\section*{Sublevel populations and the microwave signal in phosphorescence}

\textbf{Student.} A triplet state has three spin sublevels. Which premises turn them into a phosphorescence signal that responds to microwaves?

\textbf{Lecturer.} Label the zero-field sublevels $T_x,T_y,T_z$, where the spin component $S_u$ along the molecular axis $u$ gives $S_uT_u=0$. Let $n_u$ be the mean number of guests in $T_u$ within the observed volume. I use these premises.

\begin{enumerate}
\item Steady optical excitation feeds $T_u$ at a constant rate $P_u$, in guests per second. The microwaves leave $P_u$ unchanged. This is what fixed feeding means.
\item $T_u$ decays to the ground state with the total rate constant $k_u>0$. Its radiative part is $r_u$, with $0\le r_u\le k_u$.
\item There is no spin-lattice relaxation, so without microwaves no population passes between sublevels.
\item The signal $I$ is the number of phosphorescence photons per second, summed over all directions and polarisations:
\begin{equation}
I=r_xn_x+r_yn_y+r_zn_z .
\end{equation}
\item Resonant microwaves act on one pair $u,v$ and transfer population incoherently, with the same rate constant $W$ in both directions.
\end{enumerate}

\textbf{Student.} Why not put a Boltzmann distribution over the three sublevels and be done?

\textbf{Lecturer.} Thermal equilibrium needs a process that moves population between the sublevels while exchanging energy with the lattice, and premise 3 removes it. Each sublevel then has its own balance of gain and loss:
\begin{equation}
\frac{dn_u}{dt}=P_u-k_un_u .
\end{equation}
With constant coefficients the solution is
\begin{equation}
n_u(t)=\frac{P_u}{k_u}+\left[n_u(0)-\frac{P_u}{k_u}\right]e^{-k_ut}.
\end{equation}
Since $k_u>0$, the bracketed term dies out, whatever the initial population was. The steady population is
\begin{equation}
n_u=\frac{P_u}{k_u}.
\end{equation}
Temperature does not appear in it. From here on, $n_u$ without further marks means this steady value before the microwaves are switched on.

\subsection*{Switching on the microwaves}

\textbf{Student.} Now you saturate $u$ and $v$. Their populations become equal, so each must be $(n_u+n_v)/2$. Isn't that the whole calculation?

\textbf{Lecturer.} That value conserves the number of guests in the pair. The new steady state need not hold the same number, because guests keep arriving and decaying. Let us solve the balance. Write $n_u'$ and $n_v'$ for the steady populations under microwaves:
\begin{align}
0&=P_u-k_un_u'-W(n_u'-n_v'),\\
0&=P_v-k_vn_v'+W(n_u'-n_v').
\end{align}
Call the net transfer from $u$ to $v$
\begin{equation}
J=W(n_u'-n_v').
\end{equation}
Divide the first balance by $k_u$ and the second by $k_v$. With $P_u=k_un_u$ and $P_v=k_vn_v$ this gives
\begin{equation}
n_u'=n_u-\frac{J}{k_u},\qquad n_v'=n_v+\frac{J}{k_v}.
\end{equation}
Subtract the second from the first, and replace the left side by $J/W$:
\begin{equation}
\frac{J}{W}=n_u-n_v-J\,\frac{k_u+k_v}{k_uk_v}.
\end{equation}
Solving for $J$ gives
\begin{equation}
J=(n_u-n_v)\,\frac{k_uk_v}{k_u+k_v}\;\frac{W}{W+W_{1/2}},\qquad W_{1/2}=\frac{k_uk_v}{k_u+k_v}.
\end{equation}

\textbf{Student.} So even infinitely strong microwaves move a finite number of guests per second?

\textbf{Lecturer.} A finite net number, yes. As $W\to\infty$ the difference $n_u'-n_v'=J/W$ goes to zero while $J$ tends to $(n_u-n_v)W_{1/2}$. The common population follows by adding the two balances, in which the transfer cancels:
\begin{equation}
n_u'=n_v'=\frac{P_u+P_v}{k_u+k_v}=\frac{k_un_u+k_vn_v}{k_u+k_v}.
\end{equation}
This is an average of the old populations weighted by the decay constants. It agrees with your $(n_u+n_v)/2$ if $k_u=k_v$ or $n_u=n_v$.

\subsection*{The change in emission}

\textbf{Student.} And the photons?

\textbf{Lecturer.} Define $\Delta I$ as the steady emission with microwaves minus the steady emission without them. The third sublevel has the same feeding and decay as before, so its contribution cancels. The two coupled sublevels give
\begin{equation}
\Delta I=r_u(n_u'-n_u)+r_v(n_v'-n_v)=J\left(\frac{r_v}{k_v}-\frac{r_u}{k_u}\right).
\end{equation}
Insert $J$ in the limit $W\to\infty$. The product $k_uk_v$ clears the denominators in the bracket, and
\begin{equation}
\boxed{\;\Delta I=\frac{(n_u-n_v)(r_vk_u-r_uk_v)}{k_u+k_v}\;}
\end{equation}
At finite $W$ this is multiplied by $W/(W+W_{1/2})$, so $W_{1/2}$ is the transfer rate constant that gives half the saturated signal.

\textbf{Student.} What if I swap the names $u$ and $v$? The experiment cannot care.

\textbf{Lecturer.} Both factors in the numerator change sign and the denominator stays, so $\Delta I$ is unchanged.

\textbf{Student.} I would have expected the sign to depend on which sublevel emits faster, that is, on $r_v-r_u$. Your bracket contains something else.

\textbf{Lecturer.} It contains the radiative yields $\phi_u=r_u/k_u$, the probabilities that a guest decaying from $T_u$ emits a photon. In these terms
\begin{equation}
\Delta I=(n_u-n_v)\,\frac{k_uk_v}{k_u+k_v}\,(\phi_v-\phi_u).
\end{equation}
In the steady state, every guest that is fed in must eventually decay. The microwaves can change the sublevel from which it decays. A net transfer of one guest from $u$ to $v$ replaces the yield $\phi_u$ by $\phi_v$. A sublevel with small $r_v$ can still have a large yield if its $k_v$ is small too.

\textbf{Student.} Then there are two ways to see nothing.

\textbf{Lecturer.} Yes. Since $k_u$ and $k_v$ are positive, the product vanishes if and only if one of its two factors does. Either $n_u=n_v$, and there is no net transfer; or $\phi_u=\phi_v$, and the transfer does not alter the number of photons. A zero signal therefore does not prove that the populations are equal.

\subsection*{The first moments}

\textbf{Student.} I still want my $(n_u+n_v)/2$. Suppose I switch on very strong microwaves suddenly and look at once.

\textbf{Lecturer.} Then it is right. Let $N_u(t)$ and $N_v(t)$ be the populations after switching on at $t=0$. Their sum and difference obey
\begin{align}
\frac{d(N_u+N_v)}{dt}&=P_u+P_v-k_uN_u-k_vN_v,\\
\frac{d(N_u-N_v)}{dt}&=P_u-P_v-k_uN_u+k_vN_v-2W(N_u-N_v).
\end{align}
The difference relaxes within a time of order $1/(2W)$, which tends to zero as $W\to\infty$. The sum has a rate of change that does not contain $W$, so it cannot change in that vanishing time. Both populations jump to $(n_u+n_v)/2$, and the emission jumps by
\begin{equation}
\Delta I_0=\frac{(r_u+r_v)(n_u+n_v)}{2}-r_un_u-r_vn_v=\frac{(n_u-n_v)(r_v-r_u)}{2}.
\end{equation}
Here is your difference of radiative rate constants.

\textbf{Student.} How does the signal get from $\Delta I_0$ to $\Delta I$?

\textbf{Lecturer.} After the jump, $N_u=N_v=N$, and the equation for the sum becomes
\begin{equation}
2\,\frac{dN}{dt}=P_u+P_v-(k_u+k_v)N .
\end{equation}
So $N$ approaches $(P_u+P_v)/(k_u+k_v)$ exponentially, with rate constant $(k_u+k_v)/2$. The emission is linear in $N$ and follows the same exponential:
\begin{equation}
\Delta I(t)=\Delta I+(\Delta I_0-\Delta I)\,e^{-(k_u+k_v)t/2}.
\end{equation}
If $r_v-r_u$ and $\phi_v-\phi_u$ have opposite signs and $n_u\ne n_v$, then $\Delta I_0$ and $\Delta I$ have opposite signs as well. Setting $\Delta I(t)=0$ gives the moment at which the signal crosses zero:
\begin{equation}
t_0=\frac{2}{k_u+k_v}\ln\left(1-\frac{\Delta I_0}{\Delta I}\right).
\end{equation}

\subsection*{A strong magnetic field along $z$}

\textbf{Student.} What remains of all this in a magnetic field? The sublevels are no longer $T_x,T_y,T_z$.

\textbf{Lecturer.} Take all guests aligned alike, with the field $B$ along their common $z$ axis. I add one premise: decay, radiative decay and feeding are described by operators $K$, $r$ and $P$ that the field does not change and that are diagonal in the zero-field basis, with elements $k_u$, $r_u$ and $P_u$.

\textbf{Student.} Why should they be diagonal?

\textbf{Lecturer.} It follows if they are invariant under half-turns about the three molecular axes. The half-turn about $x$ preserves the spin function $T_x$ and reverses $T_y$ and $T_z$; the other two act correspondingly. A common sign from the orbital part cancels in a matrix element. The element between $T_x$ and $T_y$ then equals its own negative under the half-turn about $x$, so it is zero. The other two off-diagonal elements vanish under the half-turn about $z$.

Now choose phases such that $S_zT_x=iT_y$ and $S_zT_y=-iT_x$, with $S_z$ in units of $\hbar$. Let $X$ and $Y$ be the zero-field energies of $T_x$ and $T_y$, and let $b=g\mu_BB>0$. Since $S_zT_z=0$, the field leaves $T_z$ alone. Call it $T_0$ in the field; then $k_0=k_z$.

In the other two dimensions the amplitudes evolve under $H-i\hbar K/2$, which makes the norm fall at the rate set by $K$. In the basis $T_x,T_y$,
\begin{equation}
H-\frac{i\hbar K}{2}=\begin{pmatrix}X-i\hbar k_x/2&-ib\\ ib&Y-i\hbar k_y/2\end{pmatrix}.
\end{equation}
Its eigenvalues are
\begin{equation}
\lambda_\pm=\frac{X+Y}{2}-\frac{i\hbar(k_x+k_y)}{4}\pm\sqrt{b^2+q^2},\qquad q=\frac{X-Y}{2}-\frac{i\hbar(k_x-k_y)}{4}.
\end{equation}

\textbf{Student.} The root is complex, so it contributes to the decay too.

\textbf{Lecturer.} At finite field it can. But
\begin{equation}
\sqrt{b^2+q^2}-b=\frac{q^2}{\sqrt{b^2+q^2}+b}\longrightarrow0\qquad(b\to\infty),
\end{equation}
and $b$ is real. Populations decay with the rate constant $-2\,\mathrm{Im}\,\lambda_\pm/\hbar$, so in the high-field limit
\begin{equation}
\boxed{\;k_0=k_z,\qquad k_+=k_-=\frac{k_x+k_y}{2}\;}
\end{equation}
The eigenvectors tend to those of $S_z$, namely $T_\pm=(T_x\pm iT_y)/\sqrt2$. Each contains $T_x$ and $T_y$ with weight $1/2$. Hence $r_\pm=(r_x+r_y)/2$ and $P_\pm=(P_x+P_y)/2$.

\textbf{Student.} You feed $T_x$ and $T_y$ unequally. Doesn't that create a coherence between $T_+$ and $T_-$, which a population balance would miss?

\textbf{Lecturer.} It does, so we must show that it vanishes in the limit. The density matrix obeys
\begin{equation}
\frac{d\rho}{dt}=-\frac{i}{\hbar}[H,\rho]-\frac12(K\rho+\rho K)+P .
\end{equation}
Between $T_+$ and $T_-$ the operators have the elements $(X-Y)/2$, $(k_x-k_y)/2$ and $(P_x-P_y)/2$. The steady coherence therefore satisfies
\begin{equation}
\left(k_\pm+\frac{2ib}{\hbar}\right)\rho_{+-}=\frac{P_x-P_y}{2}-\frac{k_x-k_y}{4}(n_++n_-)+\frac{i(X-Y)}{2\hbar}(n_+-n_-).
\end{equation}
The total population cannot exceed the total feeding divided by the smallest $k_u$, so the right side stays bounded as $b$ grows. Thus $\rho_{+-}$ falls to zero as $1/b$. It enters the balances of $n_+$ and $n_-$ with factors independent of $b$, so its effect there vanishes too. What remains is
\begin{equation}
n_0=\frac{P_z}{k_z},\qquad n_+=n_-=\frac{P_\pm}{k_\pm}=\frac{P_x+P_y}{k_x+k_y}.
\end{equation}

\textbf{Student.} I have seen that last fraction before.

\textbf{Lecturer.} It is the common population of a saturated pair $x,y$. The strong field along $z$ therefore changes the steady emission by the same amount as saturating $x$ and $y$ in zero field:
\begin{equation}
I(b\to\infty)-I(0)=\frac{(n_x-n_y)(r_yk_x-r_xk_y)}{k_x+k_y}.
\end{equation}
With microwaves in the strong field, premise 5 gives the boxed formula for $\Delta I$ again, with the labels $0,+,-$. For the pair $+,-$ both factors vanish. For the pair $0,+$,
\begin{equation}
\Delta I_{0+}=\frac{(n_0-n_+)(r_+k_0-r_0k_+)}{k_0+k_+}.
\end{equation}

\subsection*{A numerical example}

\textbf{Student.} Put numbers in.

\textbf{Lecturer.} I take a model in which all feeding rates and rate constants are assumed. The results belong to this model. The first three columns after the label are assumed; the last two follow from them.

\begin{center}
\begin{tabular}{cccccc}
$u$ & $P_u$ (s$^{-1}$) & $k_u$ (s$^{-1}$) & $r_u$ (s$^{-1}$) & $\phi_u$ & $n_u$\\
\hline
$x$ & 50 & 0.5 & 0.1 & 0.200 & 100\\
$y$ & 15 & 0.3 & 0.03 & 0.100 & 50\\
$z$ & 4 & 0.1 & 0.04 & 0.400 & 40
\end{tabular}
\end{center}

Without microwaves the emission is 13.1 photons per second. Saturate the pair $x,z$, with $u=x$ and $v=z$.

\textbf{Student.} $T_x$ has more guests and the larger radiative rate constant. Moving guests to $T_z$ should dim the light.

\textbf{Lecturer.} At first it does: the jump is $\Delta I_0=$ −1.80 photons per second. But $T_z$ has the larger yield. The signal crosses zero after 3.43 s and settles at $\Delta I=$ 1 photons per second, a change of 7.63 \% of the original emission. Half of this steady signal needs $W_{1/2}=$ 0.0833 s$^{-1}$.

The plot below shows $\Delta I(t)$ for the pair $x,z$ in the limit $W\to\infty$, with the feeding rates and rate constants fixed at the values in the table. The signal starts at the negative jump $\Delta I_0$, rises through zero at $t_0$ and levels off at the positive steady value $\Delta I$.

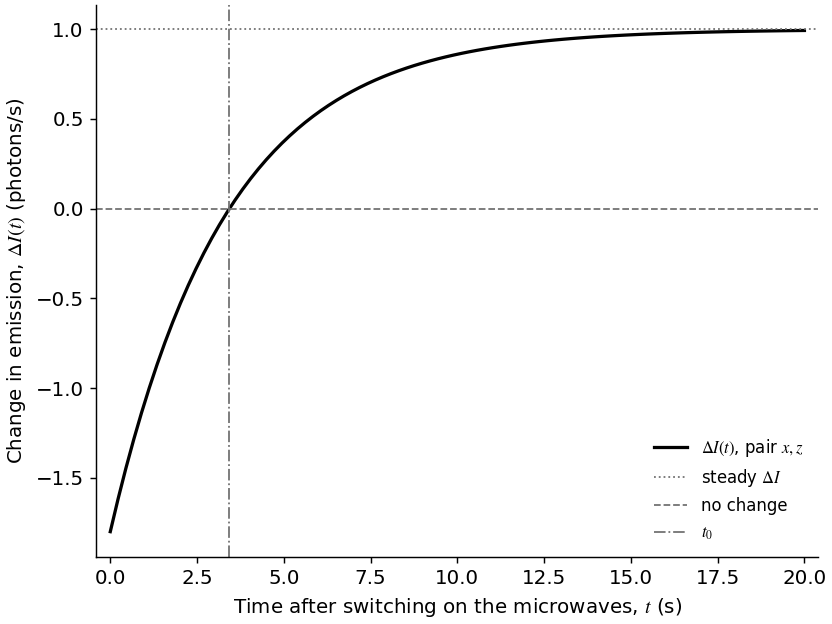

\textbf{Student.} And in the strong field along $z$?

\textbf{Lecturer.} There $k_0=$ 0.1 s$^{-1}$ and $k_\pm=$ 0.400 s$^{-1}$, with $n_0=$ 40 and $n_\pm=$ 81.2. The field alone changes the emission by −0.938 photons per second. Saturating the pair $0,+$ then adds 0.784 photons per second.